Dear colleague,

One torque value, taken with the magnetization at 45° to the c axis, gives the anisotropy energy of a tetragonal magnet such as L1₀ CoPt, up to an error that I derive below along with the scaling of the anisotropy itself.

The 45° rule

Let θ be the angle between the magnetization and c, at fixed azimuth, and E the energy (at temperature T, the free energy) at fixed electron number. Define K = E(90°) − E(0) and Γ = dE/dθ, so that the lattice exerts a torque −Γ on the magnetization. The twofold rotation about c and time reversal make E a function of s = sin²θ. With primes for d/ds, Γ = E′ sin 2θ.

Thus Γ₄₅ = Γ(45°) is the slope E′ at s = 1/2, while K is the integral of E′ from 0 to 1. For E = K₀ + K₁s + K₂s² the slope is linear, and

Γ₄₅ = K₁ + K₂ = K.  (1)

For any E with a continuous third derivative, the remainder of the midpoint rule gives

K − Γ₄₅ = E‴(s*)/24  (2)

at some s* between 0 and 1. A term K₃s³ therefore leaves K₃/4. I call δ = 1 − Γ₄₅/K the error of the rule.

To compute Γ, take a one-electron Hamiltonian with frozen potentials and an exchange field that turns rigidly. Quantize spin along that field, so that all θ dependence sits in the spin–orbit term Hₛₒ. The free energy is stationary with respect to the occupations fₙ at fixed electron number, so the Hellmann–Feynman theorem gives

Γ = Σₙ fₙ ⟨ψₙ|dHₛₒ/dθ|ψₙ⟩  (3)

for normalized eigenstates ψₙ.

A solvable site

My model site has three electrons in the d orbitals x²−y² and xy, with crystal-field splitting 2a, exchange splitting 2b and Hₛₒ = ξ l·σ/2. Here a, b and ξ are positive, and l is in units of ħ. Let τ₁, τ₂, τ₃ and σ₁, σ₂, σ₃ be the orbital and spin Pauli matrices. Within this orbital pair the c component of l is 2τ₂ and the other components vanish, so

H = aτ₃ − bσ₃ + ξτ₂(σ₃ cos θ − σ₁ sin θ).

Squaring gives H² = a² + b² + ξ² − 2b(aτ₃σ₃ + ξτ₂ cos θ). The bracket is traceless and squares to r² = a² + ξ²cos²θ, and τ₂σ₂ anticommutes with H. The four levels are therefore ±ε₊ and ±ε₋, with

ε₊² = a² + b² + ξ² + 2br,  ε₋² = a² + b² + ξ² − 2br.

At T = 0 the top level is empty and E = −ε₊. With w = √(a² + ξ²) and W = √[(a + b)² + ξ²],

K = b + w − W,  Γ = bξ² sin θ cos θ/(rε₊).  (4)

Since Γ is positive between 0 and 90°, c is the easy axis. With q = br/ε₊², differentiation gives

E′ = bξ²/(2rε₊),
E″ = bξ⁴(1 + q)/(4r³ε₊),
E‴ = 3bξ⁶(1 + q + q²)/(8r⁵ε₊).  (5)

As E‴ is positive, (2) shows that the 45° torque underestimates K in this model at T = 0.

Dimensions

K and Γ are energies, and the model contains four energies: a, b, ξ and kT, with k Boltzmann's constant. Hence K/a and δ depend on the three ratios ξ/a, b/a and kT/a. At T = 0 define the local exponents n(x) = ∂ln K/∂ln x. From (4),

n(ξ) = ξ²(1/w − 1/W)/K,  n(b) = b[1 − (a + b)/W]/K,

and Euler's theorem for homogeneous functions requires n(a) + n(b) + n(ξ) = 1. Below, a crossover is the point where the leading forms of two neighbouring regimes are equal.

Spin–orbit strength

For ξ ≪ a, expansion of (4) gives

K ≈ Kₚ{1 − (ξ²/4)[1/a² + 1/(a(a + b)) + 1/(a + b)²]},

where Kₚ = bξ²/[2a(a + b)] is the second-order result. With q₀ = ab/(a + b)², equations (2) and (5) give

K₂/K₁ ≈ (1 + q₀)(ξ/a)²/4,
δ ≈ (1 + q₀ + q₀²)(ξ/a)⁴/32.  (6)

The relative error of Kₚ is thus of second order in ξ/a, and that of the torque rule is of fourth order.

For a ≪ ξ ≪ b, K ≈ ξ − a − ξ²/(2b). For ξ ≫ a + b the anisotropy saturates, K ≈ b − b(2a + b)/(2ξ). When a ≪ b, K therefore passes from ξ²/(2a) to ξ to b, with crossovers at ξ = 2a and ξ = b. In the last two regimes the angular part of E tends to −K|cos θ|, which is no polynomial in s, and Γ₄₅/K tends to 1/√2.

Exchange

For b ≪ w and b ≫ w, respectively,

K ≈ b(w − a)/w − b²ξ²/(2w³),
K ≈ w − a − ξ²/(2b).

The crossover is at b = w. Well below it K is proportional to the exchange splitting, however strong the spin–orbit coupling.

Crystal field

For a ≪ ξ, and for a much larger than both b and ξ, respectively,

K ≈ b + ξ − √(b² + ξ²) − ab/√(b² + ξ²),
K ≈ [bξ²/(2a²)](1 − b/a).

When ξ ≪ b, increasing a takes K from the plateau ξ through ξ²/(2a) to bξ²/(2a²), with crossovers at a = ξ/2 and a = b.

Temperature

Let T enter through Fermi–Dirac occupations, with b fixed and three electrons on average. For kT ≪ 2ε₋ the two lower levels stay full. The chemical potential then lies midway between ε₋ and ε₊, and the top level has occupation f = 1/{1 + exp[(ε₊ − ε₋)/(2kT)]}. Summing the level slopes as in (3) gives

Γ = (bξ² sin θ cos θ/r)[(1 − f)/ε₊ − f/ε₋].  (7)

Heating thus removes a fraction f(1 + ε₊/ε₋) of the torque.

For b → ∞, (7) becomes Γ = (ξ² sin θ cos θ/r) tanh[r/(2kT)], whose integral is E = −2kT ln cosh[r/(2kT)] plus a constant. For kT ≪ a this gives

K ≈ w − a − 2kT[exp(−a/kT) − exp(−w/kT)].

For kT ≫ w, the series ln cosh y = y²/2 − y⁴/12 + y⁶/45 − … gives

K ≈ [ξ²/(4kT)]{1 − (2a² + ξ²)/[24(kT)²]},
δ ≈ [ξ/(2kT)]⁴/90.

The crossover is at kT = (w + a)/4. In this limit thermal smearing restores rule (1) even when ξ ≫ a.

Numbers

I represent a CoPt formula unit by two independent sites with assumed parameters. The Co-like site has a = 0.5 eV, b = 1 eV and ξ = 0.05 eV. The Pt-like site has a = 1 eV, b = 0.1 eV and ξ = 0.5 eV. The results belong to this model and are not values for the alloy. At T = 0:

Quantity | Co-like | Pt-like
ξ/a | 0.10 | 0.50
b/w | 1.99 | 0.0894
K (meV) | 1.661 | 9.729
Γ₄₅ (meV) | 1.661 | 9.713
Kₚ (meV) | 1.667 | 11.36
δ from (4) | 3.93 × 10⁻⁶ | 0.00167
δ from (6) | 3.97 × 10⁻⁶ | 0.00213
n(ξ) | 1.99 | 1.72
n(b) | 0.33 | 0.92
n(a) | -1.33 | -1.64

The two sites together give K = 11.4 meV, of which the Pt-like site supplies 85 percent. That site lies below the exchange crossover, so its contribution is nearly proportional to b. There Kₚ overshoots K by 17 percent, whereas the torque falls short by 0.17 percent. With a and b held fixed, δ would reach 0.01 at ξ = 0.86 eV.

The plot below follows both errors as ξ varies at T = 0, with the Pt-like values a = 1 eV and b = 0.1 eV held fixed. For ξ ≪ a the error of Kₚ grows as ξ² and δ as ξ⁴, and the torque rule is the more accurate throughout. At larger ξ, δ falls below its leading form (6) and levels off toward 1 − 1/√2, while the error of Kₚ keeps growing.

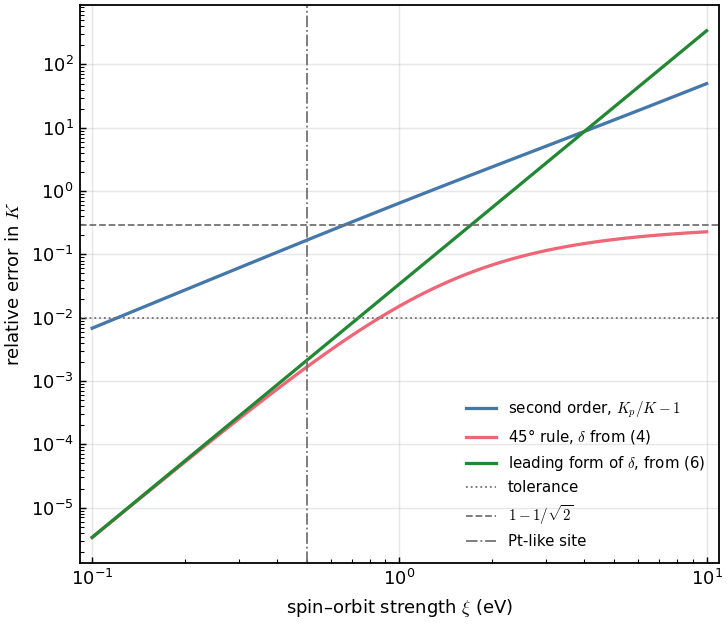

At 300 K both sites satisfy kT ≪ 2ε₋ at 45°. By (7), Γ₄₅ drops by a fraction 1.5 × 10⁻⁸ on the Co-like site and by 5.4 percent on the Pt-like site, whose upper levels are 0.19 eV apart. If you read the zero-temperature K of this model from its 45° torque at that temperature, the thermal occupations cause a larger error than the rule itself.